\section*{Reciprocal miscibility gap with the second-order term}

\textbf{Conventions.} A liquid A,B//X,Y has cations A, B on one sublattice and anions X, Y on the other, all singly charged. Site fractions obey $y_A+y_B=1$ and $y_X+y_Y=1$. Gibbs energies are per mole of formula units (one mole of cations plus one mole of anions). $G_{ij}$ is the Gibbs energy of the pure liquid salt $ij$. The exchange Gibbs energy belongs to the reaction AX + BY $\to$ AY + BX:
\begin{equation}
\Delta G_x = G_{AY}+G_{BX}-G_{AX}-G_{BY}>0 ,
\end{equation}
so AX + BY is the stable pair. $\Delta G_x$ is taken as independent of temperature. Binary terms are zero: each edge of the composition square mixes ideally. Each ion has $Z$ nearest neighbours, all on the other sublattice. Shorthand: $x=y_B$, $y=y_Y$, $u=x(1-x)$, $v=y(1-y)$.

\subsection*{Problem 1. Random mixing}
Find the temperature below which a randomly mixed liquid is unstable at the centre of the square, $x=y=1/2$.

\textbf{Solution.} Random mixing on each sublattice gives
\begin{equation}
G^{(0)}=\sum_{i,j} y_i y_j G_{ij}+RT\Big(\sum_i y_i\ln y_i+\sum_j y_j\ln y_j\Big),
\end{equation}
with $i=$ A, B and $j=$ X, Y. The second derivatives are
\begin{equation}
G^{(0)}_{xx}=\frac{RT}{u},\qquad G^{(0)}_{yy}=\frac{RT}{v},\qquad G^{(0)}_{xy}=-\Delta G_x .
\end{equation}
At the centre $u=v=1/4$, and the Hessian has eigenvalues $4RT\mp\Delta G_x$. The lower one belongs to the direction $(1,1)$, which runs along the stable diagonal AX--BY. It vanishes at
\begin{equation}
T_0=\frac{\Delta G_x}{4R}.
\end{equation}
Since $\sqrt{uv}\le 1/4$, the determinant $R^2T^2/(uv)-\Delta G_x^2$ is positive over the whole square for $T>T_0$. Hence $T_0$ is the consolute temperature of this model.

\subsection*{Problem 2. The second-order term}
Let neighbours be non-random. Derive the leading correction to $G^{(0)}$.

\textbf{Solution.} Let $p_{ij}$ be the fraction of nearest-neighbour pairs that are $ij$. The site fractions fix the row and column sums, so one variable $\delta$ remains:
\begin{equation}
p_{AX}=y_Ay_X+\delta,\quad p_{BY}=y_By_Y+\delta,\quad p_{AY}=y_Ay_Y-\delta,\quad p_{BX}=y_By_X-\delta .
\end{equation}
There are $Z$ moles of pairs per mole of formula units, and each mole of $ij$ pairs carries $G_{ij}/Z$. With the quasichemical entropy,
\begin{equation}
\Phi=\sum_{i,j} p_{ij}G_{ij}+RT\Big(\sum_i y_i\ln y_i+\sum_j y_j\ln y_j\Big)+ZRT\sum_{i,j} p_{ij}\ln\frac{p_{ij}}{y_iy_j}.
\end{equation}
The first sum changes by $-\delta\,\Delta G_x$. In the last sum the terms linear in $\delta$ cancel. The quadratic ones contain
\begin{equation}
\sum_{i,j}\frac{1}{y_iy_j}=\Big(\frac1{y_A}+\frac1{y_B}\Big)\Big(\frac1{y_X}+\frac1{y_Y}\Big)=\frac1P,\qquad P=y_Ay_By_Xy_Y .
\end{equation}
Therefore
\begin{equation}
\Phi=G^{(0)}-\delta\,\Delta G_x+\frac{ZRT}{2P}\,\delta^2+O(\delta^3).
\end{equation}
The minimum lies at $\delta=P\,\Delta G_x/(ZRT)$ to first order in $\Delta G_x$. Inserting it gives, to second order,
\begin{equation}
G=G^{(0)}-y_Ay_By_Xy_Y\,\frac{\Delta G_x^2}{2ZRT}.
\end{equation}
This is the second-order reciprocal term of the conformal ionic solution form. It vanishes on the edges, where $P=0$.

\subsection*{Problem 3. Stability at the centre}
Truncate $G$ after the second-order term. Find where the centre loses stability.

\textbf{Solution.} Put $\kappa=\Delta G_x^2/(2ZRT)$, so the added term is $-\kappa uv$. Then
\begin{equation}
G_{xx}=\frac{RT}{u}+2\kappa v,\quad G_{yy}=\frac{RT}{v}+2\kappa u,\quad G_{xy}=-\Delta G_x-\kappa(1-2x)(1-2y).
\end{equation}
At the centre $G_{xx}=G_{yy}=4RT+\kappa/2$ and $G_{xy}=-\Delta G_x$. The curvature along $(1,1)$ vanishes when $4RT+\kappa/2=\Delta G_x$, that is,
\begin{equation}
8RT-2\Delta G_x+\frac{\Delta G_x^2}{2ZRT}=0 .
\end{equation}
This is quadratic in $T$:
\begin{equation}
T_\pm=\frac{\Delta G_x}{8R}\left(1\pm\sqrt{1-\frac4Z}\right),\qquad Z\ge4 .
\end{equation}
For an assumed coordination number $Z=6$,
\begin{equation}
T_+=\frac{\Delta G_x}{5.07\,R}.
\end{equation}
For $Z>4$ the centre is unstable between $T_-$ and $T_+$.

\subsection*{Problem 4. Is $T_+$ the consolute temperature?}
Show that for $Z>16/3$ no other composition becomes unstable at a higher temperature.

\textbf{Solution.} Let $m=\sqrt{uv}$, so $0<m\le1/4$ inside the square. Then
\begin{equation}
\sqrt{G_{xx}G_{yy}}=\frac{RT}{m}+2\kappa m .
\end{equation}
Because $u+v\ge2m$,
\begin{equation}
|(1-2x)(1-2y)|=\sqrt{(1-4u)(1-4v)}\le 1-4m .
\end{equation}
It follows that
\begin{equation}
\sqrt{G_{xx}G_{yy}}-|G_{xy}|\ \ge\ h(m)=\frac{RT}{m}+6\kappa m-\kappa-\Delta G_x .
\end{equation}
The slope $h'(m)=-RT/m^2+6\kappa$ is negative on the whole interval $0<m<1/4$ if $16RT\ge6\kappa$, which means
\begin{equation}
\left(\frac{RT}{\Delta G_x}\right)^2\ge\frac{3}{16Z}.
\end{equation}
With $r=\sqrt{1-4/Z}$, the left side minus the right side at $T_+$ is $(1+r)(2r-1)/32$. It is positive for $r>1/2$, hence for $Z>16/3$. The condition then holds at all $T\ge T_+$, and the least value of $h$ is
\begin{equation}
h(1/4)=4RT+\frac{\kappa}{2}-\Delta G_x ,
\end{equation}
which is positive for $T>T_+$. So $G$ is convex over the whole square above $T_+$. Just below $T_+$ the centre is unstable, and the unstable region shrinks to the centre as $T\to T_+$. $T_+$ is the consolute temperature of the truncated model.

\subsection*{Problem 5. The lower root}
Does the return to stability below $T_-$ survive in the untruncated functional $\Phi$?

\textbf{Solution.} Setting $\partial\Phi/\partial\delta=0$ gives
\begin{equation}
\frac{p_{AX}\,p_{BY}}{p_{AY}\,p_{BX}}=\exp\frac{\Delta G_x}{ZRT}.
\end{equation}
At the centre write $p_{AX}=p_{BY}=(1+\epsilon)/4$ and $p_{AY}=p_{BX}=(1-\epsilon)/4$. Then
\begin{equation}
\epsilon=\tanh\frac{\Delta G_x}{4ZRT}.
\end{equation}
Now move along the stable diagonal, $x=y=1/2+s$:
\begin{equation}
p_{BY}=\frac{1+\epsilon}4+s+\eta,\quad p_{AX}=\frac{1+\epsilon}4-s+\eta,\quad p_{AY}=p_{BX}=\frac{1-\epsilon}4-\eta .
\end{equation}
$\Phi$ is stationary in $\eta$ at $s=0$ and has no $s\eta$ term, so relaxing $\eta$ leaves the order $s^2$ unchanged. Expanding the logarithms gives
\begin{equation}
\Phi=\mathrm{const}+\mathrm{linear}+4RT\left[\frac{Z}{1+\epsilon}-(Z-1)\right]s^2+\dots
\end{equation}
The bracket vanishes at $\epsilon=1/(Z-1)$, hence at
\begin{equation}
T_*=\frac{\Delta G_x}{2ZR\,\ln[Z/(Z-2)]}.
\end{equation}
For $Z=6$ this is $T_*=\Delta G_x/(4.87\,R)$, and $T_+$ lies 4.1 per cent below it. On cooling, $\epsilon$ grows, so the bracket stays negative at all $T<T_*$. The untruncated functional has no second root: $T_-$ is produced by the truncation.

\subsection*{Problem 6. Liquid gap in a model of Li,Cs//F,Cl}
Take A = Li, B = Cs, X = F, Y = Cl. Assume $\Delta G_x=70$ kJ/mol for LiF + CsCl $\to$ LiCl + CsF in the liquid. Keep $Z=6$, zero binary terms and the truncated $G$. Solid phases are excluded. Find the consolute temperature, and the two liquids that coexist at 1550 K.

\textbf{Solution.} \emph{Consolute temperature.} Problems 1 and 3 give:

\begin{tabular}{lc}
Model & Consolute temperature / K \\ \hline
Random mixing, $T_0$ & 2100 \\
With second-order term, $T_+$ & 1660
\end{tabular}

The second-order term lowers the top of the gap by 445 K. Since $Z>16/3$, Problem 4 places the consolute point at the centre, $y_{Li}=y_{Cs}=y_F=y_{Cl}=1/2$.

\emph{Direction of the tie line.} Put $a=x-1/2$ and $b=y-1/2$. Terms linear in composition do not affect a common tangent plane. Without them,
\begin{equation}
g=RT[S(a)+S(b)]-\Delta G_x\,ab-\kappa\left(\tfrac14-a^2\right)\left(\tfrac14-b^2\right),
\end{equation}
\begin{equation}
S(a)=-\ln2+\sum_{k\ge1}\frac{(2a)^{2k}}{2k(2k-1)} .
\end{equation}
Equal signs of $a$ and $b$ give the lower $g$. At a fixed product $ab>0$:
\begin{itemize}
\item $S(a)+S(b)$ is least at $a=b$, since a power series with positive coefficients is convex in $\ln a$;
\item the last term is least at $a=b$, since $a^2+b^2\ge2ab$.
\end{itemize}
If $ab=0$, $g$ is least at $a=b=0$. The global minima of $g$ therefore lie on the diagonal LiF--CsCl. By the symmetry $a\to-a$, $b\to-b$ they occur in pairs of equal depth. A plane touching $G$ at both members of a pair lies nowhere above $G$, so they are the coexisting liquids.

\emph{Compositions.} With $a=b=\mu/2$, the condition $dg/d\mu=0$ becomes
\begin{equation}
4RT\,\mathrm{artanh}\,\mu-\Delta G_x\,\mu+\frac{\kappa}{2}\,\mu(1-\mu^2)=0 .
\end{equation}
Divide by $\mu$. Because $\mathrm{artanh}\,\mu/\mu=1+\mu^2/3+\mu^4/5+\dots$, the left side then rises with $\mu^2$ if $4RT/3\ge\kappa/2$. This is the condition $16RT\ge6\kappa$ of Problem 4, and it holds at 1550 K. The temperature lies between $T_-$ and $T_+$, so the left side starts negative at $\mu=0$ and crosses zero once, at $\mu=0.618$. The site fractions are $(1\pm\mu)/2$:

\begin{tabular}{lcc}
Liquid & $y_{Li}=y_F$ & $y_{Cs}=y_{Cl}$ \\ \hline
LiF-rich & 0.809 & 0.191 \\
CsCl-rich & 0.191 & 0.809
\end{tabular}

Random mixing ($\kappa=0$) at the same temperature gives $\mu=0.791$. The second-order term thus narrows the model's gap as well as lowering its top. A melt of central composition splits into equal amounts of the two liquids, counted in formula units.

The gap with the second-order term lies inside the random-mixing gap, shown here as coexistence curves along the diagonal LiF--CsCl for $\Delta G_x=70$ kJ/mol and, in the second-order term, $Z=6$. The horizontal line at 1550 K meets each curve at the compositions of its two coexisting liquids, which merge at the centre as the temperature rises to the top of the gap.

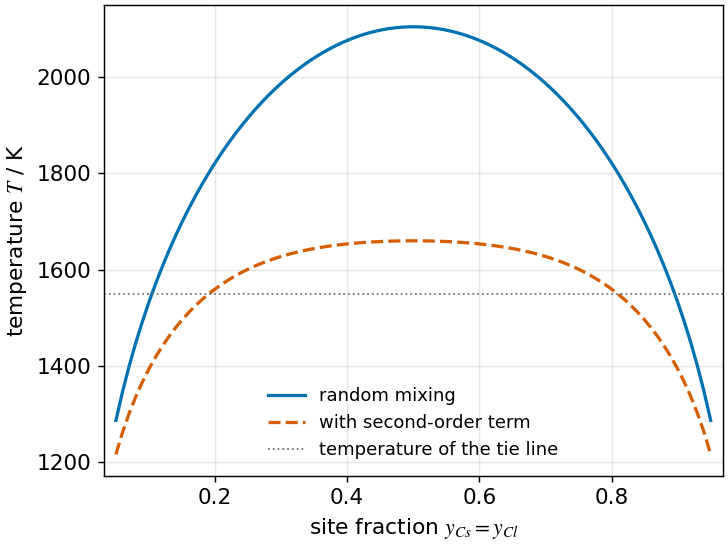

